Screened thermal crosstalk in an Ag-In-Sb-Te recording film above an Al heat sink

PROBLEM

A model optical disc has an Ag-In-Sb-Te film of thickness h = 20 nm. A dielectric of thickness d = 25 nm separates it from an Al heat sink. The film has an assumed thermal conductivity k = 5 W/(m K), and the dielectric has an assumed k_d = 0.5 W/(m K). The results below therefore belong to this model.

A laser holds a disc of the film, of radius a = 100 nm, at ΔT_a = 500 K above ambient. The near edge of a mark on the next track lies r_n = 220 nm from the disc's centre.

Premises: the state is steady; the conductivities are constant; the film extends sideways without limit; its top face is insulated; the heat sink stays at ambient; the contacts between layers have no thermal resistance. Outside the disc no light is absorbed. ΔT(r) denotes the rise above ambient at distance r from the centre.

Find
(a) the rise at the near edge of the neighbouring mark,
(b) the distance at which the rise has fallen to 20 K,
(c) the power that the disc must absorb.

SOLUTION, WITH COMMENTS IN THE MARGIN

Line 1. The film loses g = k_d/d per area and kelvin.

Comment: Take the heat in the dielectric to flow straight down. Its temperature then falls linearly from ΔT to zero across d, and the flux is k_d ΔT/d. Hence
g = (0.5 W/(m K)) / (25 nm) = 2.00 × 10⁷ W/(m² K).

Line 2. ΔT″ + ΔT′/r = ΔT/l², with l = √(k h/g).

Comment: The thickness h enters through a heat balance on a ring. Treat ΔT as uniform through the film. The heat flowing outward through a circle of radius r is −2πr h k ΔT′. Between r and r + dr this flow drops by the amount lost downward, 2πr g ΔT dr. So
k h (r ΔT′)′ = g r ΔT.
Division by k h r gives the line above. The screening length is
l = √[(5 W/(m K)) (20 nm) / (2.00 × 10⁷ W/(m² K))] = 70.7 nm.

Line 3. ΔT(r) = ΔT_a K₀(r/l)/K₀(a/l) for r ≥ a.

Comment on the function: With x = r/l, define
K₀(x) = ∫₀^∞ exp(−x cosh t) dt.
Differentiation under the integral gives
K₀″ + K₀′/x − K₀ = ∫₀^∞ (sinh² t − cosh t/x) exp(−x cosh t) dt.
The integrand is the t-derivative of −(sinh t/x) exp(−x cosh t), which vanishes at both limits. The right side is therefore zero, and K₀ solves the equation of line 2.

Comment on the constants: The second independent solution, I₀(x) = 1 + x²/4 + …, has positive terms and grows without bound. Since ΔT must vanish far away, its coefficient is zero. The rim condition ΔT(a) = ΔT_a fixes the coefficient of K₀ as ΔT_a/K₀(a/l).

Line 4. Answer (a): the rise at the neighbouring mark is 63.9 K.

Comment: The arguments are pure numbers, a/l = 1.41 and r_n/l = 3.11. Then
ΔT(r_n) = (500 K) × K₀(3.11)/K₀(1.41) = 63.9 K.

Comment on the tempting shortcut: A plain exponential, ΔT_a exp[−(r_n − a)/l], would give 91.6 K, which is too high. To see why, differentiate the integral for K₀:
−K₀′(x) = K₁(x) = ∫₀^∞ cosh t exp(−x cosh t) dt.
Because cosh t > 1 for t > 0, K₁ > K₀. The relative slope −ΔT′/ΔT = K₁/(l K₀) thus exceeds 1/l at every r. The extra fall comes from heat spreading over growing circles.

Line 5. Answer (b): the rise is 20 K at r = 293 nm.

Comment: K₀ decreases steadily, so the condition
K₀(r/l) = K₀(a/l) × (20 K)/(500 K)
has a single root, r/l = 4.14. Multiplication by l gives the distance. The near edge of the neighbouring mark lies inside it by 72.6 nm.

The plot below shows ΔT(r) from the rim outward on a logarithmic scale, together with the plain exponential of line 4, for a = 100 nm, ΔT_a = 500 K and l = 70.7 nm. The K₀ curve falls more steeply than the exponential throughout, so it meets the 20 K line at a smaller distance, though still beyond the near edge of the neighbouring mark.

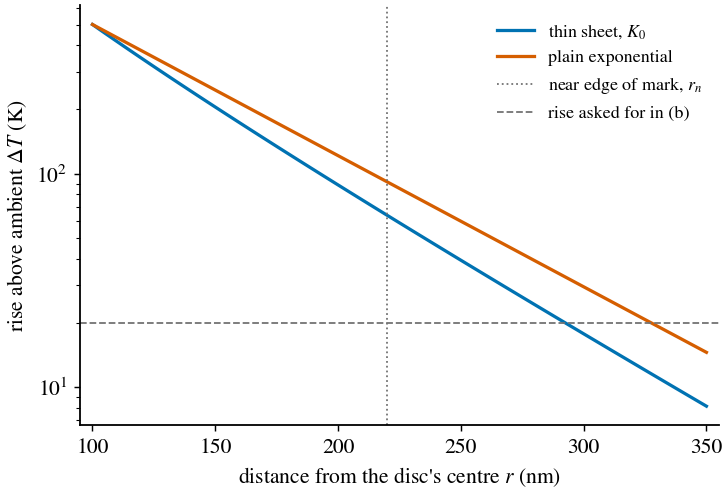

Line 6. Answer (c): the disc must absorb 0.898 mW.

Comment: Two losses must be supplied. Through the disc's lower face flows
P₁ = πa² g ΔT_a = 0.314 mW.
Through its rim flows
P₂ = −2πa h k ΔT′(a) = 2πa h k (ΔT_a/l) K₁(a/l)/K₀(a/l) = 0.584 mW.
The sideways loss is the larger here.

Comment on a check: All heat that crosses the rim must reach the heat sink farther out. Integrating the ring balance from a to infinity gives
P₂ = ∫ₐ^∞ 2πr g ΔT dr,
because r ΔT′ vanishes at infinity. This integral reproduces the value of P₂ above.

Line 7. The sheet is treated as thermally thin.

Comment: Two simplifications hide in this phrase: ΔT is uniform through the film, and the dielectric carries no heat sideways. Both can be lifted for a single mode of the two-layer stack. Measure z downward from the top face and try
film: ΔT = A K₀(qr) cos(qz),
dielectric: ΔT = B K₀(qr) sin[q(h + d − z)].
Each satisfies Laplace's equation. The top face is insulated and the heat sink is at ambient. Equal temperature and equal vertical flux at z = h require
k tan(qh) tan(qd) = k_d.
Choose the root with qh and qd both below π/2; there the left side rises from zero without bound, so one such root exists. For small qh and qd the condition becomes k h d q² = k_d, which is q = 1/l.

In that interval tan u > u, so the root obeys q < 1/l: the mode reaches farther than l. Here 1/q = 73.1 nm, against l = 70.7 nm. If the temperature at r = a has this mode's vertical profile, with ΔT_a at the top face, the top face at r_n is 67.5 K above ambient, compared with 63.9 K from the thin-sheet formula.

Line 8. The steady result also bounds a laser pulse.

Comment: Let the film have a constant heat capacity C per volume, start at ambient, and keep the same local loss g. Let its rim never exceed ΔT_a. Call w the steady rise minus the rise during the pulse. Outside the disc
C h ∂w/∂t = k h ∇²w − g w,
with w ≥ 0 at the start and at the rim, and w → 0 far away. Suppose w became negative by some time. Over the period up to that time it would have a negative minimum outside the disc. There ∂w/∂t ≤ 0 and ∇²w ≥ 0, while −g w > 0. The left side would be at most zero and the right side positive, a contradiction. So w ≥ 0, and within the thin-sheet model the neighbouring edge never rises by more than 63.9 K during such a pulse.